# Least-material cooling fins: the best rectangle and the Schmidt profile

A straight fin must carry a given heat flow away from a wall. Which shape does this with the least material? We first find the best fin of constant thickness, then the best of all profiles.

## Premises and conventions

The coordinate $x$ runs from the base ($x=0$) to the tip ($x=L$). The fin has full thickness $\delta(x)>0$ for $0\le x<L$.

- The fin is in steady state, and its temperature excess over the surroundings, $\theta$, depends on $x$ alone. The base is at $\theta(0)=\theta_b>0$.
- The conductivity $k$ along $x$ and the heat transfer coefficient $h$ are constants.
- Both faces are cooled. A slice of length $dx$ has cooled area $2\,dx$ per unit width, so the inclination of the faces is left out of the area.
- No heat leaves through the tip or the side edges.

In a graphite fin cut along the basal plane, $x$ and the width direction lie in that plane, so $k$ is the basal-plane conductivity.

Let $Q'$ be the heat flow into the base per unit width, and define

$$G=\frac{Q'}{\theta_b},\qquad A=\int_0^L\delta\,dx,\qquad \eta=\frac{Q'}{2hL\theta_b}.$$

The profile area $A$ is the volume per unit width. The efficiency $\eta$ compares $Q'$ with the heat the fin would shed if it were at $\theta_b$ throughout.

## Step 1: The heat balance

**Predict:** what makes the heat flow along the fin decrease with $x$?

The loss from the two faces does. With Fourier's law, the flow per unit width is $q=-k\delta\theta'$, and the balance of a slice is $q(x)-q(x+dx)=2h\theta\,dx$. Hence

$$(k\delta\,\theta')'=2h\theta,\qquad q(0)=Q',\qquad q(L)=0. \tag{1}$$

## Step 2: The rectangular fin

For $\delta=t$, equation (1) becomes $\theta''=m^2\theta$ with $m=\sqrt{2h/(kt)}$. The solution that meets both end conditions is

$$\theta=\theta_b\frac{\cosh m(L-x)}{\cosh mL}.$$

Its slope at the base gives $Q'=ktm\,\theta_b\tanh mL$. With $\beta=mL$ and $ktm=2h/m=2hL/\beta$,

$$G=2hL\,\frac{\tanh\beta}{\beta}. \tag{2}$$

Now fix the area $A=Lt$. From $\beta^2=2hL^2/(kt)=2hL^3/(kA)$ we get $L=\left(kA\beta^2/2h\right)^{1/3}$, and (2) turns into

$$G=(4h^2kA)^{1/3}\,g(\beta),\qquad g(\beta)=\beta^{-1/3}\tanh\beta. \tag{3}$$

**Predict:** a long thin fin has a large $\beta$, a short thick one a small $\beta$. Where is $g$ greatest?

Differentiate:

$$g'(\beta)=\beta^{-1/3}\operatorname{sech}^2\beta-\tfrac13\beta^{-4/3}\tanh\beta
=\frac{\beta^{-4/3}}{6\cosh^2\beta}\,\bigl(6\beta-\sinh2\beta\bigr).$$

Setting this to zero gives the condition

$$\boxed{\tanh\beta=3\beta\operatorname{sech}^2\beta}\quad\text{or}\quad \frac{\sinh2\beta}{2\beta}=3 .$$

The power series of $\sinh(u)/u$ starts at 1 and has positive coefficients, so for $u>0$ the function rises steadily and without bound. It therefore equals 3 at one positive $\beta$. There $g'$ changes from positive to negative, so the point is the maximum over all $\beta>0$. The root is

$\beta_*=mL=$ 1.419.

By (2), the efficiency is $\eta=\tanh\beta_*/\beta_*=$ 0.627.

**Predict:** must we start again if $Q'$ is fixed and $A$ is to be minimised?

No. Solving (3) for the area gives

$$A=\frac{1}{4g^3}\,\frac{G^3}{h^2k}=\frac{\beta}{4\tanh^3\beta}\,\frac{G^3}{h^2k}, \tag{4}$$

which is least where $g$ is greatest. At $\beta_*$ the coefficient is 0.504, so the best rectangle has

$A_{\rm rect}=$ 0.504 $\times\,G^3/(h^2k)$.

## Step 3: A minimum principle for any profile

To compare all profiles, we need a statement that does not require solving (1) for each one. For a continuous, piecewise smooth function $\varphi$ with $\varphi(0)=\theta_b$, define

$$J[\varphi]=\int_0^L\left(k\delta\,\varphi'^2+2h\varphi^2\right)dx .$$

First insert the true temperature $\theta$. By (1), the integrand is $(k\delta\theta'\theta)'$, so

$$J[\theta]=\bigl[k\delta\theta'\theta\bigr]_0^L=Q'\theta_b .$$

**Predict:** is $J$ larger or smaller for another function $\varphi=\theta+\psi$, with $\psi(0)=0$?

Expand the squares. The term linear in $\psi$ is, after integration by parts,

$$2\int_0^L(k\delta\theta'\psi'+2h\theta\psi)\,dx
=2\bigl[k\delta\theta'\psi\bigr]_0^L+2\int_0^L\bigl(2h\theta-(k\delta\theta')'\bigr)\psi\,dx=0 .$$

The bracket vanishes because $\psi(0)=0$ and $q(L)=0$; the integral vanishes by (1). What remains is

$$J[\varphi]=Q'\theta_b+\int_0^L\left(k\delta\,\psi'^2+2h\psi^2\right)dx\;\ge\;Q'\theta_b, \tag{5}$$

with equality when $\varphi=\theta$ and in no other case.

## Step 4: A lower bound on the material

**Predict:** which trial function makes $J$ depend on $\delta$ through the total area alone?

One with constant slope, since $\varphi'^2$ can then be taken out of the integral. Choose a length $s>0$ and let

$$\varphi=\theta_b(1-x/s)\ \text{ for }x\le s,\qquad \varphi=0\ \text{ for }x>s .$$

The part of the fin with $x\le s$ has at most the area $A$, and the cooling integral extends at most to $s$. So (5) gives, after division by $\theta_b^2$,

$$G\le\frac{kA}{s^2}+2h\int_0^s\left(1-\frac xs\right)^2dx=\frac{kA}{s^2}+\frac{2hs}{3},$$

or

$$A\ge\frac{s^2}{k}\left(G-\frac{2hs}{3}\right). \tag{6}$$

This holds for every $s>0$ and every profile that delivers $G$.

**Predict:** which $s$ makes the bound strongest?

The derivative of the right side is $2s(G-hs)/k$, positive for $s<G/h$ and negative beyond. The strongest bound is at $s=G/h$:

$$A\ge\frac13\,\frac{G^3}{h^2k}. \tag{7}$$

## Step 5: The profile that reaches the bound

Equality in (7) requires equality at each step with $s=G/h$:

- If $L<s$, the cooling integral was enlarged, so the inequality is strict.
- If $L>s$, the area beyond $s$ was added, so it is again strict.
- Hence $L=s$, and equality in (5) demands $\theta=\varphi$.

The temperature must be linear, $\theta=\theta_b(1-x/L)$.

**Predict:** what thickness produces this temperature?

The heat passing $x$ equals the heat shed beyond $x$:

$$k\delta\,\frac{\theta_b}{L}=2h\theta_b\int_x^L\left(1-\frac{u}{L}\right)du=h\theta_bL\left(1-\frac xL\right)^2,$$

$$\boxed{\delta(x)=\frac{hL^2}{k}\left(1-\frac xL\right)^2,\qquad L=\frac{Q'}{h\theta_b}}$$

Each face is a concave parabola, and the fin ends in a point. At $x=0$ the heat flow is $h\theta_bL=Q'$, as required. The efficiency is $\eta=Q'/(2hL\theta_b)=\tfrac12$, and the area is

$$A_{\rm par}=\int_0^L\delta\,dx=\frac{hL^3}{3k}=\frac13\,\frac{(Q'/\theta_b)^3}{h^2k}.$$

This equals the bound (7), so under the stated premises the Schmidt profile is the one profile of least material.

The curve for the rectangular fin stays above the line of the Schmidt profile and comes closest to it at $\beta_*=$ 1.419, where the area coefficient is 0.504 against 1/3. Plotted is the profile area in units of $G^3/(h^2k)$ against the rectangle's $\beta=mL$, with $G$, $h$ and $k$ held fixed.

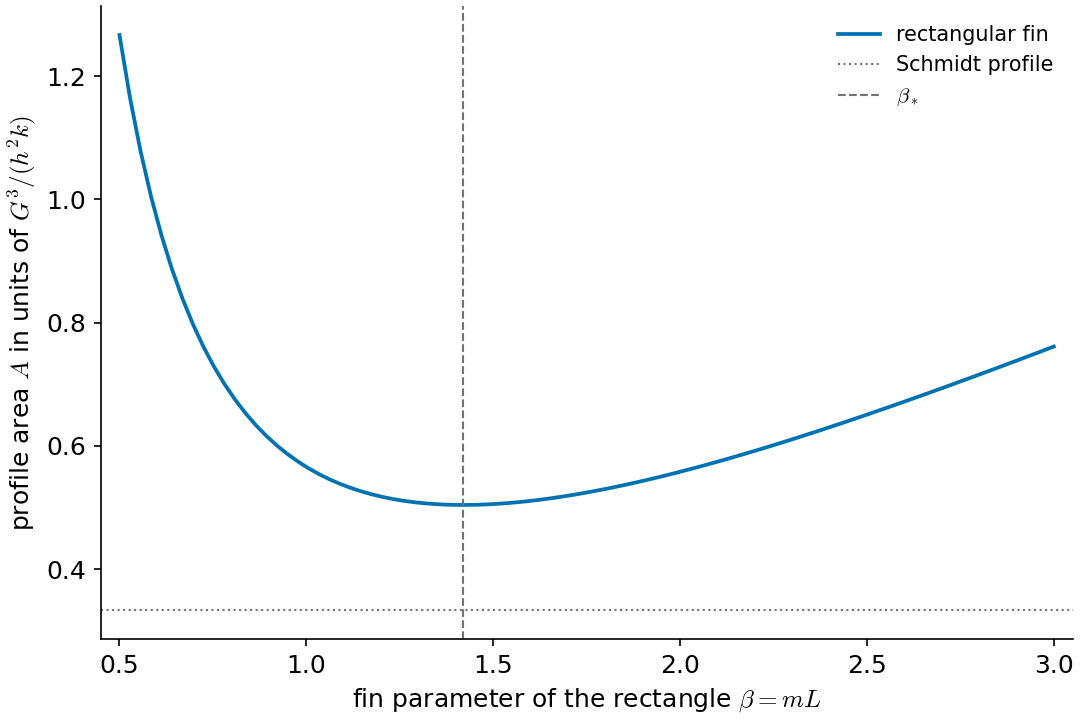

## Numerical illustration: a pyrolytic graphite fin

A model fin cut along the basal plane is to remove $Q'=$ 100 W/m at $\theta_b=$ 40 K. We assume $h=$ 50 W/(m² K) and a basal-plane conductivity $k=$ 1500 W/(m K). Then $G=$ 2.50 W/(m K).

To convert area to mass, assume a fully dense AB-stacked crystal. Its hexagonal cell has volume $\tfrac{\sqrt3}{2}a^2c$ and holds four atoms, two in each of two layers. The compiled lattice constants $a=$ 2.461 Å (Wikipedia) and $c=$ 6.7076 Å (Lebedeva 2016), with an atomic mass of 12.011 amu, give a density of 2.27 g/cm³.

For the rectangle, (2) gives $L=\beta_*G/(2h\tanh\beta_*)$, and $t=A_{\rm rect}/L$. For the parabola, the base thickness is $hL^2/k$.

| | Best rectangle | Schmidt profile |
|---|---|---|
| Length (mm) | 39.9 | 50.0 |
| Base thickness (mm) | 0.0527 | 0.0833 |
| Profile area (mm²) | 2.10 | 1.39 |
| Mass per width (g/m) | 4.76 | 3.15 |
| Efficiency | 0.627 | 1/2 |

**Predict:** would the fractional saving change with another assumed $k$ or $h$?

It would not: both areas contain the same factor $G^3/(h^2k)$, which cancels in their ratio. The parabola is longer and thicker at its base, yet it needs 33.9 % less material than the best rectangle for the same heat flow and base temperature.